\section*{Cube-root growth of light-induced defects in hydrogenated amorphous silicon}

\subsection*{Statement}

A film of hydrogenated amorphous silicon contains dangling bonds of density $N(t)$, with $N(0)=N_0>0$. From $t=0$ on, steady light generates electron--hole pairs at the rate $G$ per unit volume. If recombination at dangling bonds limits the carrier densities, and if each nonradiative tail-to-tail recombination event creates one dangling bond with probability $\kappa$, then
\begin{equation}
N^3(t)=N_0^3+3CG^2t,\qquad C=\frac{\kappa B}{A^2}.
\label{law}
\end{equation}
Here $B$ is the coefficient of tail-to-tail recombination and $A$ is the effective capture coefficient of a dangling bond. At long times,
\begin{equation}
N(t)\simeq(3C)^{1/3}\,G^{2/3}\,t^{1/3},\qquad t\gg t_c=\frac{N_0^3}{3CG^2}.
\label{longtime}
\end{equation}

\subsection*{Premises and conventions}

The symbols $n$ and $p$ denote the total densities of electrons on the conduction-band side and of holes on the valence-band side, tail states included. All rate coefficients refer to these total densities and have the dimension volume per time. The premises are as follows.

\begin{enumerate}
\item The film is uniform, carries no current and has a generation rate $G$ that is constant in space and time.
\item A dangling bond is positive, neutral or negative, with probabilities $f_+$, $f_0$ and $f_-$ that add up to one. A carrier is captured by a bond of opposite charge with coefficient $k_c$ and by a neutral bond with coefficient $k_0$. Both coefficients are constant and equal for electrons and holes. Thermal emission from the bonds is left out.
\item The film is neutral, and its charge resides on the carriers and the dangling bonds.
\item Carrier densities and charge-state probabilities take their stationary values at the current $N$.
\item In the carrier balance, generation is offset by capture at dangling bonds. Tail-to-tail recombination is left out of this balance but kept as the source of new defects.
\item Tail-to-tail recombination is nonradiative and proceeds at the rate $Bnp$ per unit volume. Each event creates one dangling bond with the constant probability $\kappa$, where $0<\kappa<1$. Annealing is left out, and the supply of sites that can turn into dangling bonds is not depleted.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: charge states of the dangling bonds.}
A positive bond becomes neutral by capturing an electron, and a neutral bond becomes positive by capturing a hole. Since $f_+$ is stationary, these two rates are equal. The same argument applied to $f_-$ equates the rates between the neutral and the negative state. Hence
\begin{equation}
k_c\,n f_+=k_0\,p f_0,\qquad k_0\,n f_0=k_c\,p f_- .
\label{balance}
\end{equation}
Together with $f_++f_0+f_-=1$ these equations give
\begin{equation}
f_+=\frac{k_0p^2}{D},\qquad f_0=\frac{k_c np}{D},\qquad f_-=\frac{k_0n^2}{D},
\label{occupation}
\end{equation}
where $D=k_0p^2+k_cnp+k_0n^2$.

\paragraph{Step 2: equality of the carrier densities.}
Neutrality requires $p-n+N(f_+-f_-)=0$. Inserting (\ref{occupation}) and using $p^2-n^2=(p-n)(p+n)$ gives
\begin{equation}
(p-n)\left[1+\frac{Nk_0(n+p)}{D}\right]=0 .
\label{neutrality}
\end{equation}
The bracket is positive, so $n=p$. The probabilities then become independent of the carrier density:
\begin{equation}
f_+=f_-=\frac{k_0}{k_c+2k_0},\qquad f_0=\frac{k_c}{k_c+2k_0}.
\label{symmetric}
\end{equation}

\paragraph{Step 3: the effective capture coefficient.}
Electrons are captured by positive and by neutral bonds. Their capture rate per unit volume is $(k_cf_++k_0f_0)\,nN=A\,nN$, with
\begin{equation}
A=k_cf_++k_0f_0=\frac{2k_0k_c}{k_c+2k_0}.
\label{A}
\end{equation}
For holes the corresponding sum is $k_cf_-+k_0f_0$, which has the same value because $f_-=f_+$. The coefficient $A$ contains neither $N$ nor $G$ nor $t$.

\paragraph{Step 4: carrier densities limited by defects.}
By premise 5 the generation rate equals the capture rate, $G=A\,nN$ for electrons and $G=A\,pN$ for holes. Therefore
\begin{equation}
n=p=\frac{G}{AN}.
\label{n}
\end{equation}
Each new defect lowers both densities.

\paragraph{Step 5: the growth equation.}
By premise 6 the defect density grows at the rate $\kappa Bnp$. With (\ref{n}),
\begin{equation}
\frac{dN}{dt}=\kappa B\,np=\frac{\kappa B}{A^2}\,\frac{G^2}{N^2}=\frac{CG^2}{N^2}.
\label{ode}
\end{equation}
One factor $G/N$ comes from the electrons and one from the holes. This is the origin of both the square of $G$ and the inverse square of $N$.

\paragraph{Step 6: integration.}
Multiplying (\ref{ode}) by $N^2$ separates the variables. Integration from the initial state to time $t$ gives
\begin{equation}
\int_{N_0}^{N(t)}u^2\,du=\frac{N^3(t)-N_0^3}{3}=CG^2t ,
\label{integral}
\end{equation}
which is (\ref{law}). In terms of the crossover time $t_c$ it reads
\begin{equation}
N(t)=N_0\left(1+\frac{t}{t_c}\right)^{1/3}.
\label{scaled}
\end{equation}

\paragraph{Step 7: long times.}
Let $N_\infty(t)=(3CG^2t)^{1/3}=N_0(t/t_c)^{1/3}$. Division of (\ref{scaled}) by $N_\infty$ gives
\begin{equation}
1<\frac{N}{N_\infty}=\left(1+\frac{t_c}{t}\right)^{1/3}\le 1+\frac{t_c}{3t}.
\label{asymptote}
\end{equation}
The upper bound follows from $(1+x/3)^3=1+x+x^2/3+x^3/27\ge1+x$ for $x=t_c/t>0$. The ratio therefore tends to one as $t/t_c\to\infty$, which proves (\ref{longtime}). $\Box$

\subsection*{Consequences}

\paragraph{Local exponents.}
Logarithmic differentiation of (\ref{law}) gives the slopes at any time:
\begin{equation}
\frac{\partial\ln N}{\partial\ln t}=\frac13\,\frac{t}{t+t_c},\qquad
\frac{\partial\ln N}{\partial\ln G}=\frac23\,\frac{t}{t+t_c}.
\label{slopes}
\end{equation}
Both start from zero and rise towards $1/3$ and $2/3$. At every time the slope in $G$ is twice the slope in $t$, because $G$ and $t$ enter (\ref{law}) through the product $G^2t$.

\paragraph{Acceleration by concentrated light.}
Let the light be concentrated by a factor $X$, and let the generation rate be proportional to intensity, $G=XG_1$, where $G_1$ is the rate under one sun. Two films with equal $N_0$ and equal $C$ reach the same defect density when their values of $G^2t$ agree. The one-sun time equivalent to a concentrated exposure of duration $t$ is therefore
\begin{equation}
t_1=X^2t .
\label{acceleration}
\end{equation}
The crossover time scales in the same way: under one sun it is $X^2t_c$, if $t_c$ belongs to the concentrated light.

\subsection*{Consistency of the premises}

\paragraph{Tail-to-tail recombination in the carrier balance.}
Premise 5 can be replaced by the full balance $G=A\,nN+Bn^2$. Steps 1 to 3 do not use premise 5, so $n=p$ and the value of $A$ remain. Define
\begin{equation}
\varepsilon_0=\frac{BG}{A^2N_0^2}
\label{epsilon}
\end{equation}
and let $\varepsilon_0<1$. Both terms on the right of the full balance are positive, so $n\le G/(AN)$. Since $N$ grows from $N_0$, it follows that
\begin{equation}
Bn^2\le\frac{BG^2}{A^2N^2}\le\varepsilon_0G,\qquad
(1-\varepsilon_0)\frac{G}{AN}\le n\le\frac{G}{AN}.
\label{nbound}
\end{equation}
The growth rate $\kappa Bn^2$ then obeys
\begin{equation}
3C(1-\varepsilon_0)^2G^2\le\frac{dN^3}{dt}\le3CG^2 .
\label{ratebound}
\end{equation}
Let $\tilde N(t)$ be the density that follows from the full balance, and let $N(t)$ be given by (\ref{law}) with the same $N_0$. Integration of (\ref{ratebound}) yields
\begin{equation}
(1-\varepsilon_0)^{2/3}N(t)\le\tilde N(t)\le N(t).
\label{Nbound}
\end{equation}
For the lower bound, $N_0^3$ has been replaced by the smaller quantity $(1-\varepsilon_0)^2N_0^3$.

\paragraph{Stationary carriers and charge states.}
The solution (\ref{n}) also gives the size of the time derivative that premise 4 drops from the carrier balance. Differentiation of $n=G/(AN)$ and use of (\ref{ode}) lead to
\begin{equation}
\frac{1}{G}\left|\frac{dn}{dt}\right|=\frac{1}{AN^2}\frac{dN}{dt}=\frac{CG^2}{AN^4}.
\label{quasistatic}
\end{equation}
This ratio is largest at $t=0$, since $N$ increases.

The density of bonds in one charge state changes at a rate of at most $dN/dt=\kappa Bn^2\le\kappa\varepsilon_0G$. The capture rates that hold the charge states in balance are each $k_cf_+nN=k_0f_0nN=G/2$, because the two terms of $A$ in (\ref{A}) are equal. The dropped terms are thus at most a fraction $2\kappa\varepsilon_0$ of the capture rates.

\subsection*{Numerical illustration: soaking under 50 suns}

A model film is soaked for 10000 s under 50 suns. The following parameters are assumed:

\begin{itemize}
\item one-sun generation rate $G_1$: 2 × 10²¹ cm$^{-3}$\,s$^{-1}$;
\item initial defect density $N_0$: 10¹⁶ cm$^{-3}$;
\item capture coefficient of a charged bond $k_c$: 4 × 10⁻⁸ cm$^3$\,s$^{-1}$;
\item capture coefficient of a neutral bond $k_0$: 10⁻⁸ cm$^3$\,s$^{-1}$;
\item tail-to-tail coefficient $B$: 10⁻⁹ cm$^3$\,s$^{-1}$;
\item creation probability $\kappa$: 10⁻⁶.
\end{itemize}

The generation rate is $G=XG_1$, which equals 1.00 × 10²³ cm$^{-3}$\,s$^{-1}$. Equation (\ref{A}) gives $A$ as 1.33 × 10⁻⁸ cm$^3$\,s$^{-1}$, and (\ref{n}) gives an initial carrier density of 7.50 × 10¹⁴ cm$^{-3}$. The growth constant $C$ is 5.62 s\,cm$^{-3}$, and the crossover time $t_c$ is 5.93 s.

At the end of the soak, (\ref{scaled}) yields
\begin{center}
$N$ = 1.19 × 10¹⁷ cm$^{-3}$,
\end{center}
which is 11.9 times the initial density. The exposure lasts 1690 crossover times. By (\ref{asymptote}), the long-time law (\ref{longtime}) lies below the full result by a fraction of $N_\infty$ no larger than 1.98 × 10⁻⁴.

The premises can be checked with the same parameters. Equation (\ref{epsilon}) gives $\varepsilon_0$ as 0.00562. With tail-to-tail recombination in the carrier balance, the final density is by (\ref{Nbound}) at least 0.9962 times the value stated. The ratio (\ref{quasistatic}) is 4.22 × 10⁻¹⁰ at the start, and the bound $2\kappa\varepsilon_0$ for the charge states is 1.12 × 10⁻⁸.

By (\ref{acceleration}), one-sun light needs 2.50 × 10⁷ s to produce the same defect density, a factor of 2500 more time. If the one-sun exposure lasts just as long as the concentrated one, the density reaches 1.19 × 10¹⁶ cm$^{-3}$. The concentrated light then produces 10.0 times the one-sun density, less than the factor $X^{2/3}$, which is 13.6. The reason is that the one-sun crossover time, 1.48 × 10⁴ s, exceeds the exposure, so that the one-sun film has not reached the long-time regime. These values belong to the model film with its assumed parameters.

The defect density stays near $N_0$ at first and then bends into the cube-root rise, much earlier under concentrated light than under one sun; at the end of the soak the one-sun film is still in the bend. The curves show $N(t)$ from (\ref{scaled}) for 50 suns and for one sun, together with the long-time law (\ref{longtime}) for the concentrated light, with $N_0$ fixed at 10¹⁶ cm$^{-3}$ and $C$ at 5.62 s\,cm$^{-3}$.

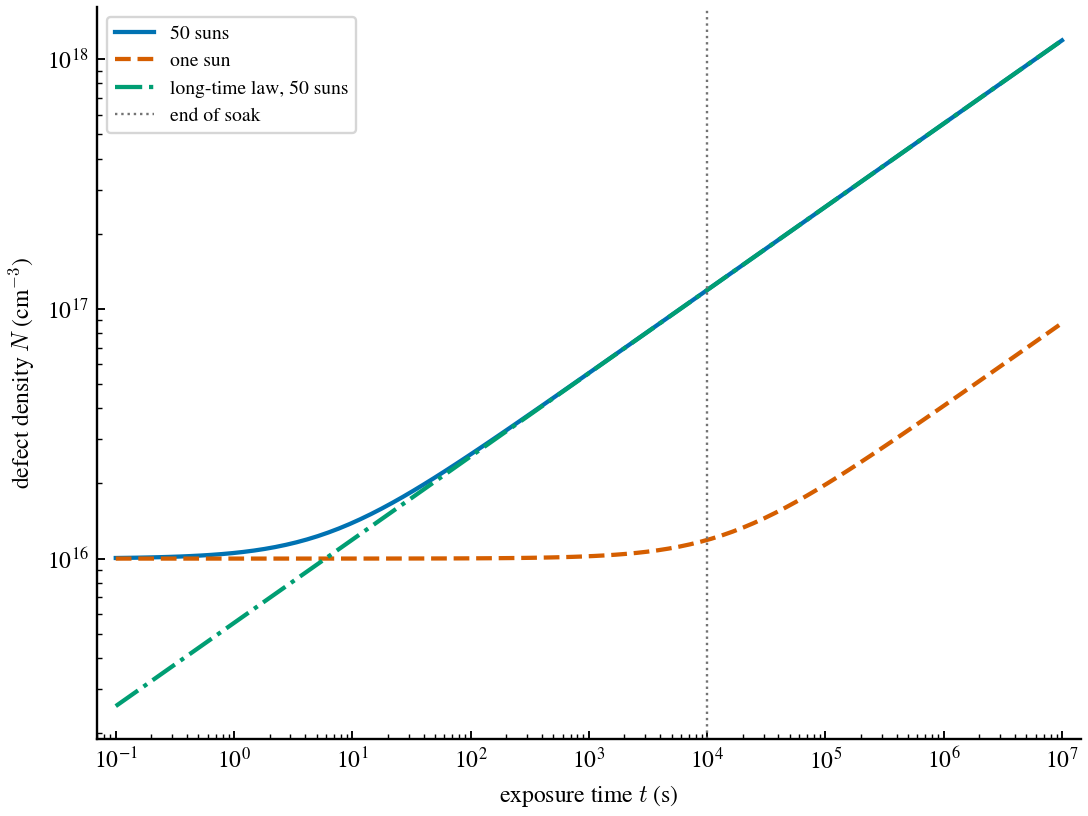

